# Two shortcuts through a crossing

A charge carrier sits on site 1 of a two-site model while the moving lattice sweeps the two site energies through each other at constant speed. The electronic coupling $J$ lets the carrier change site. The grey curves solve the two-state equation numerically. The other curves are shortcuts: one takes the transfer amplitude as proportional to $J$, and the other keeps the carrier on the lower energy surface throughout. The sweep speed is the same in both panels.

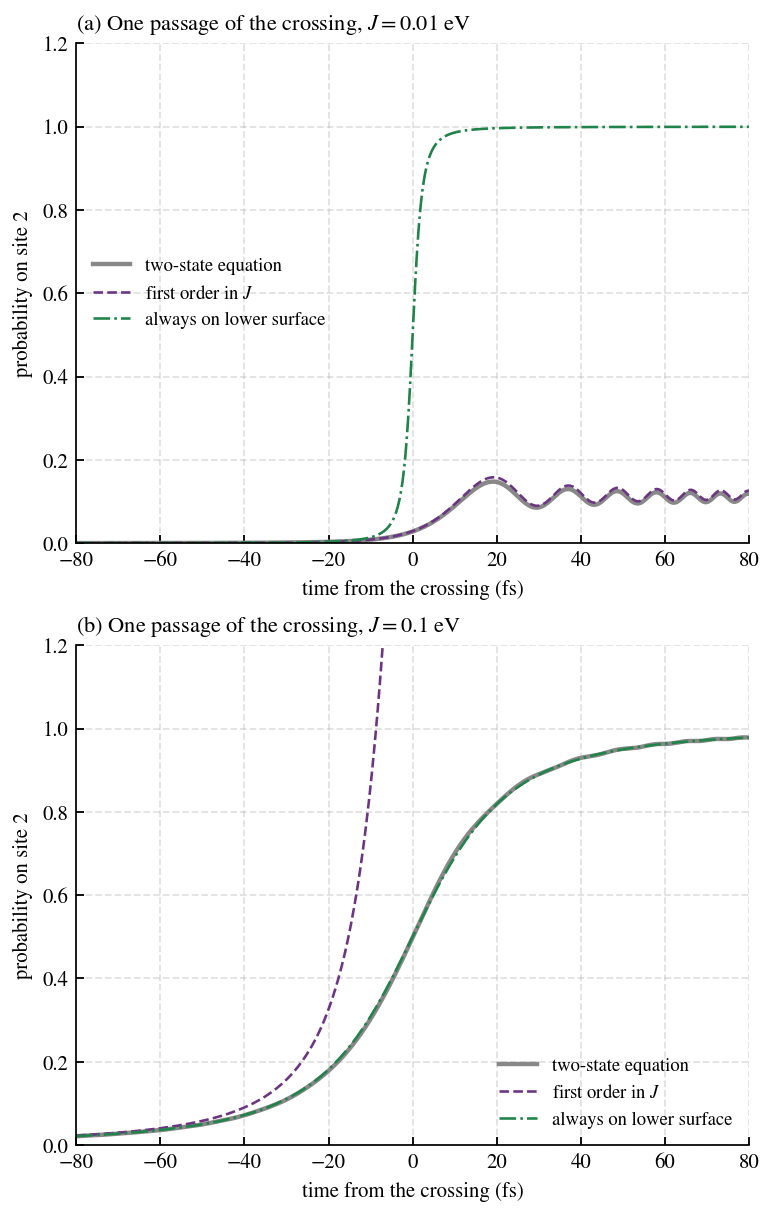

## Exercise

You need the probability of finding the carrier on site 2 long after the crossing.

1. Which shortcut would you use in each panel?
2. At what $J$ do the two shortcuts predict the same final probability? How far can you trust them there?

## Solution

**1.** At the right-hand edge of (a), the purple dashed curve stays close to the grey one, while the green curve has gone to 1. First order wins. In (b) green lies on grey, and purple has left the probability scale before the crossing is even reached. The lower surface wins.

**2.** Long after the crossing, the lower-surface shortcut gives 1 for any nonzero $J$. For first order, average over the late ripples of the purple curve in (a): they settle around 0.115. This level, $g$, is a squared amplitude, so it grows as $J^2$:

$$0.115\left(\frac{J}{0.01\ \mathrm{eV}}\right)^2=1 \quad\Rightarrow\quad J\approx0.03\ \mathrm{eV}.$$

Here the shortcuts agree, and both are wrong. The Landau–Zener formula gives the exact final probability for a constant-speed sweep, $1-e^{-g}$. At $g=1$ this is 0.63, not 1.

Their agreement marks the handover, since both shortcuts overestimate the final probability. Below 0.03 eV first order gives the smaller value and so lies closer; above it, the lower surface does. Near 0.03 eV, use the two-state equation itself. A faster sweep lowers $g$ and moves the handover to larger $J$.